\section*{Capacitance density of a MIM capacitor at its breakdown limit}

\subsection*{Problem}

A planar metal--insulator--metal (MIM) capacitor with a model SiO$_2$ layer is rated at $V=3.3\,\mathrm{V}$. The rating $V$ is the largest magnitude that the instantaneous voltage may reach, dc bias and radio-frequency swing together.

The model rests on these premises:
\begin{itemize}
\item The plates have area $A$ and separation $d$. The field is uniform between them and zero elsewhere, so fringing is left out.
\item The dielectric fills the gap. It is homogeneous, linear and lossless, and its relative permittivity $k$ depends on neither field nor frequency.
\item The breakdown field follows
\begin{equation}
E_{\mathrm{bd}}=a\,k^{-1/2},
\label{eq:law}
\end{equation}
where $a$ is a field strength that is the same for every $k$ and every thickness.
\item A field equal to $E_{\mathrm{bd}}$ is still admitted in parts (a) to (c). The answers there are therefore limits that the model reaches.
\end{itemize}

The data are:
\begin{itemize}
\item assumed relative permittivity of the model SiO$_2$ layer: $k=4$;
\item assumed breakdown constant: $a=2\,\mathrm{V/nm}$;
\item assumed relative permittivity of a second model dielectric with the same $a$: $k_2=16$;
\item operating frequency: $f=2.4\,\mathrm{GHz}$;
\item required magnitude of the reactance at $f$: $X=25\,\Omega$;
\item field fraction set by the design rule of part (d): $\eta=0.6$.
\end{itemize}

Find:
\begin{enumerate}
\item[(a)] the smallest thickness and the largest capacitance per area of the model SiO$_2$ capacitor;
\item[(b)] the largest energy that it stores per volume of dielectric;
\item[(c)] the smallest plate area and the dielectric volume that give the reactance $X$, first with $k$ and then with $k_2$;
\item[(d)] the same quantities for the model SiO$_2$ layer when the field at the rated voltage may not exceed $\eta E_{\mathrm{bd}}$.
\end{enumerate}

The results belong to the model with its assumed parameters. Intermediate values are carried unrounded, and the displayed values are rounded.

\subsection*{Solution}

\paragraph{Step 1: from charge to capacitance.}
Put charge $+Q$ on one plate and $-Q$ on the other. Gauss's law for the displacement gives $D=Q/A$ in the gap. With $D=\varepsilon_0 kE$, the field magnitude is $E=Q/(\varepsilon_0 kA)$. The field is uniform, so the voltage is $Ed$, and
\begin{equation}
\frac{C}{A}=\frac{Q}{A\,Ed}=\frac{\varepsilon_0 k}{d}.
\label{eq:plate}
\end{equation}

\textbf{Predict.} At fixed $d$, equation \eqref{eq:plate} makes the density proportional to $k$. The rated voltage is fixed here, and the thickness is free. Will the best density still be proportional to $k$? Decide before you read on.

\paragraph{Step 2: the rating sets the thickness.}
At the rated voltage the field is $V/d$. It must not exceed the breakdown field:
\begin{equation}
\frac{V}{d}\le a\,k^{-1/2}
\quad\Longrightarrow\quad
d\ge d_{\min}=\frac{V\,k^{1/2}}{a}.
\label{eq:dmin}
\end{equation}
A larger $k$ lowers the breakdown field, so it calls for a thicker layer. That takes back part of the gain in \eqref{eq:plate}. Since $C/A$ falls as $d$ grows, its largest value belongs to $d=d_{\min}$:
\begin{equation}
\boxed{\;\frac{C}{A}\le\frac{\varepsilon_0 k}{d_{\min}}=\frac{\varepsilon_0\,a\,k^{1/2}}{V}\;}
\label{eq:cmax}
\end{equation}
The density limit grows as the square root of $k$. One factor $k$ comes from the polarisation of the dielectric, and a factor $k^{-1/2}$ comes from the added thickness.

How much density does a larger $k$ gain when the layer must also be thicker? The falling curves show $C/A$ against $d$ for $k=4$ and $k=16$, and the rising line joins the breakdown limits of all $k$ at $V=3.3\,\mathrm{V}$ and $a=2\,\mathrm{V/nm}$; only points on or below this line are admitted. From the lower crossing to the upper one, the thickness and the density both double, although $k$ quadruples.

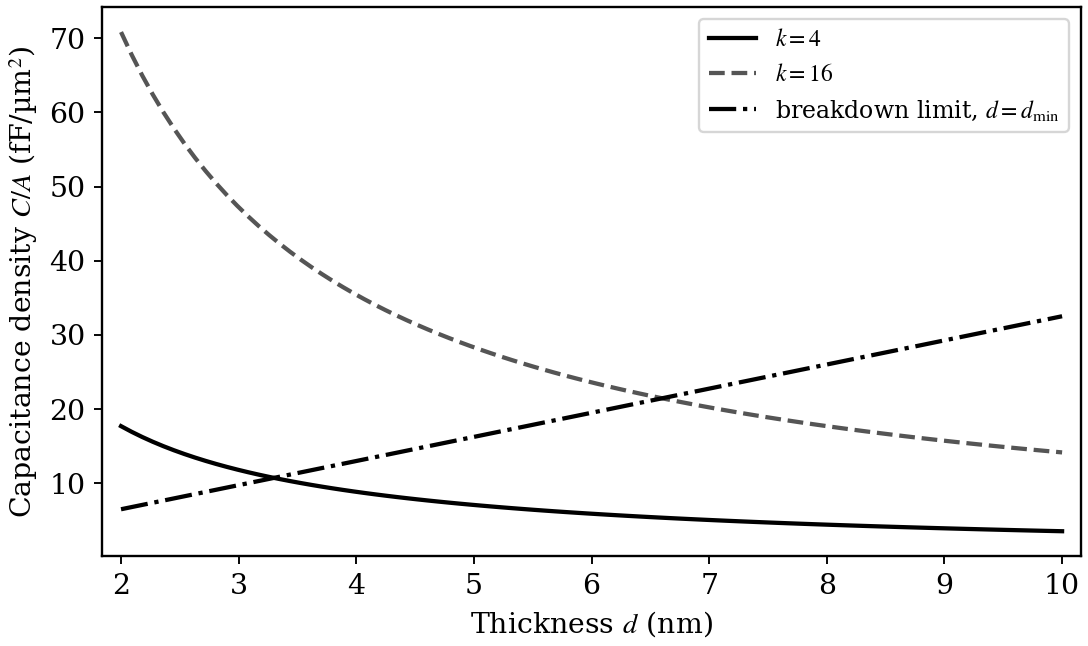

\paragraph{Part (a): numbers.}
The breakdown field of the model layer is
\begin{equation}
E_{\mathrm{bd}}=\frac{2\,\mathrm{V/nm}}{\sqrt{4}}=1\,\mathrm{V/nm},
\end{equation}
and the smallest thickness is
\begin{equation}
d_{\min}=\frac{3.3\,\mathrm{V}\times\sqrt{4}}{2\,\mathrm{V/nm}}=3.30\,\mathrm{nm}.
\end{equation}
For the density, write $\varepsilon_0=8.85\,\mathrm{pF/m}$. The unit that results is $\mathrm{pF/(m\,nm)}$, which equals $10^{-3}\,\mathrm{F/m^2}$ and hence $1\,\mathrm{fF/\mu m^2}$. So
\begin{equation}
\left(\frac{C}{A}\right)_{\max}
=\frac{8.85\,\mathrm{pF/m}\times 2\,\mathrm{V/nm}\times\sqrt{4}}{3.3\,\mathrm{V}}
=10.7\,\mathrm{fF/\mu m^2}.
\end{equation}

\textbf{Predict.} The density limit rises with $k$. Does the energy stored in each cubic micrometre of dielectric rise as well? Write down the power of $k$ that you expect.

\paragraph{Step 3: energy per volume.}
Moving a charge $dq$ across the capacitor when it already holds $q$ takes the work $(q/C)\,dq$. Charging to the voltage $V$ therefore stores
\begin{equation}
W=\int_0^{CV}\frac{q}{C}\,dq=\frac{1}{2}CV^2 .
\label{eq:work}
\end{equation}
Divide by the dielectric volume $Ad$ and insert \eqref{eq:plate}:
\begin{equation}
u=\frac{W}{Ad}=\frac{1}{2}\,\varepsilon_0 k\left(\frac{V}{d}\right)^2 .
\label{eq:u}
\end{equation}
The field $V/d$ is at most $a\,k^{-1/2}$. Its square carries a factor $k^{-1}$, which cancels the $k$ in front:
\begin{equation}
\boxed{\;u\le u_{\max}=\frac{1}{2}\,\varepsilon_0 k\,\frac{a^2}{k}=\frac{\varepsilon_0 a^2}{2}\;}
\label{eq:umax}
\end{equation}
The expected power of $k$ is zero. Neither the permittivity nor the rated voltage appears in the limit.

\paragraph{Part (b): numbers.}
The unit $\mathrm{pF\,V^2/(m\,nm^2)}$ equals $10^{6}\,\mathrm{J/m^3}$, which is $1\,\mathrm{J/cm^3}$ and also $1\,\mathrm{pJ/\mu m^3}$. Hence
\begin{equation}
u_{\max}=\frac{1}{2}\times 8.85\,\mathrm{pF/m}\times\left(2\,\mathrm{V/nm}\right)^2
=17.7\,\mathrm{J/cm^3}.
\end{equation}

\textbf{Predict.} Two capacitors have the same $C$ and the same rating, but one uses $k$ and the other $k_2>k$. Both are built at their limits. Which one has the smaller area? Which one contains less dielectric?

\paragraph{Step 4: from reactance to area and volume.}
Apply $v=V_1\sin(2\pi ft)$. The current is $C\,dv/dt=2\pi fCV_1\cos(2\pi ft)$, so the ratio of the voltage amplitude to the current amplitude is $X=1/(2\pi fC)$. The required capacitance is
\begin{equation}
C=\frac{1}{2\pi fX}
=\frac{1}{2\pi\times 2.4\,\mathrm{GHz}\times 25\,\Omega}
=2.65\,\mathrm{pF}.
\end{equation}
A dc bias leaves this ratio unchanged because the capacitor is linear. The bias does count towards the rating.

The smallest area follows from \eqref{eq:cmax}, and the volume follows on multiplying by $d_{\min}$ from \eqref{eq:dmin}:
\begin{equation}
A_{\min}=\frac{CV}{\varepsilon_0\,a\,k^{1/2}},
\qquad
A_{\min}d_{\min}=\frac{CV^2}{\varepsilon_0 a^2}.
\label{eq:vol}
\end{equation}
The area falls as $k^{-1/2}$, while the volume does not depend on $k$. The capacitor with $k_2$ is smaller in area and thicker by the same factor, so both contain the same amount of dielectric.

\paragraph{Part (c): numbers.}
With the model SiO$_2$ layer and $1\,\mathrm{pF}=10^3\,\mathrm{fF}$,
\begin{equation}
A_{\min}=\frac{2.65\times10^{3}\,\mathrm{fF}}{10.7\,\mathrm{fF/\mu m^2}}
=247\,\mathrm{\mu m^2}.
\end{equation}
The volume can be found from the energy. At the rated voltage the capacitor stores
\begin{equation}
W=\frac{1}{2}\times 2.65\,\mathrm{pF}\times(3.3\,\mathrm{V})^2=14.4\,\mathrm{pJ},
\end{equation}
and each cubic micrometre holds $u_{\max}$, so
\begin{equation}
A_{\min}d_{\min}=\frac{14.4\,\mathrm{pJ}}{17.7\,\mathrm{pJ/\mu m^3}}
=0.816\,\mathrm{\mu m^3}.
\end{equation}

For the second dielectric, the thickness and the density are both multiplied by $\sqrt{k_2/k}=2$:
\begin{equation}
d_{\min,2}=6.60\,\mathrm{nm},
\qquad
\left(\frac{C}{A}\right)_{\max,2}=21.5\,\mathrm{fF/\mu m^2}.
\end{equation}
The area becomes $124\,\mathrm{\mu m^2}$, and the product of area and thickness is again $0.816\,\mathrm{\mu m^3}$.

\textbf{Predict.} The design rule now lowers the admitted field by the factor $\eta$. By what factor does the area grow? By what factor does the volume grow? The two answers differ.

\paragraph{Step 5: a margin below breakdown.}
Replace the admitted field $a\,k^{-1/2}$ by $\eta a\,k^{-1/2}$. This is the same as replacing $a$ by $\eta a$ in every limit:
\begin{equation}
d_\eta=\frac{d_{\min}}{\eta},\qquad
\left(\frac{C}{A}\right)_\eta=\eta\,\frac{\varepsilon_0 a\,k^{1/2}}{V},\qquad
u_\eta=\eta^2\,\frac{\varepsilon_0a^2}{2}.
\label{eq:derate}
\end{equation}
For fixed $C$ and $V$, the area grows by $1/\eta$. The thickness grows by $1/\eta$ too, so the volume grows by $1/\eta^2$.

\paragraph{Part (d): numbers.}
With $\eta=0.6$, the layer must be at least
\begin{equation}
d_\eta=\frac{3.30\,\mathrm{nm}}{0.6}=5.50\,\mathrm{nm}
\end{equation}
thick. The largest density is
\begin{equation}
\left(\frac{C}{A}\right)_\eta=0.6\times 10.7\,\mathrm{fF/\mu m^2}=6.44\,\mathrm{fF/\mu m^2}.
\end{equation}
The area is $412\,\mathrm{\mu m^2}$. The volume is multiplied by $1/\eta^2=2.78$ and reaches $2.27\,\mathrm{\mu m^3}$.

\subsection*{Results side by side}

All three columns have the same capacitance, $2.65\,\mathrm{pF}$, and the same rating, $3.3\,\mathrm{V}$.

\begin{center}
\begin{tabular}{lccc}
\hline
Quantity & $k=4$, limit & $k_2=16$, limit & $k=4$, $\eta=0.6$\\
\hline
Thickness (nm) & 3.30 & 6.60 & 5.50\\
Density ($\mathrm{fF/\mu m^2}$) & 10.7 & 21.5 & 6.44\\
Area ($\mathrm{\mu m^2}$) & 247 & 124 & 412\\
Dielectric volume ($\mathrm{\mu m^3}$) & 0.816 & 0.816 & 2.27\\
Energy per volume ($\mathrm{J/cm^3}$) & 17.7 & 17.7 & 6.38\\
\hline
\end{tabular}
\end{center}

\subsection*{Test your understanding}

\textbf{Predict.} Suppose that the breakdown law is $E_{\mathrm{bd}}=b\,k^{-p}$, with a positive field strength $b$ and an exponent $p$ that do not depend on $k$. For which $p$ does a larger $k$ raise the capacitance density? For which $p$ does it raise the energy per volume?

\paragraph{Answer.}
Repeat Steps 2 and 3 with the new law. The thickness limit is $d_{\min}=Vk^{p}/b$, and therefore
\begin{equation}
\left(\frac{C}{A}\right)_{\max}=\frac{\varepsilon_0 b\,k^{1-p}}{V},
\qquad
u_{\max}=\frac{\varepsilon_0 b^2}{2}\,k^{1-2p}.
\label{eq:general}
\end{equation}
The density rises with $k$ when $p<1$. The energy per volume rises with $k$ when $p<1/2$. For $1/2<p<1$, a larger $k$ gives a smaller area but needs more dielectric for the same $C$ and $V$. At $p=1/2$ the exponent $1-2p$ vanishes, and \eqref{eq:general} returns the two boxed limits with $b=a$: a density that grows as $k^{1/2}$ and an energy per volume that does not depend on $k$.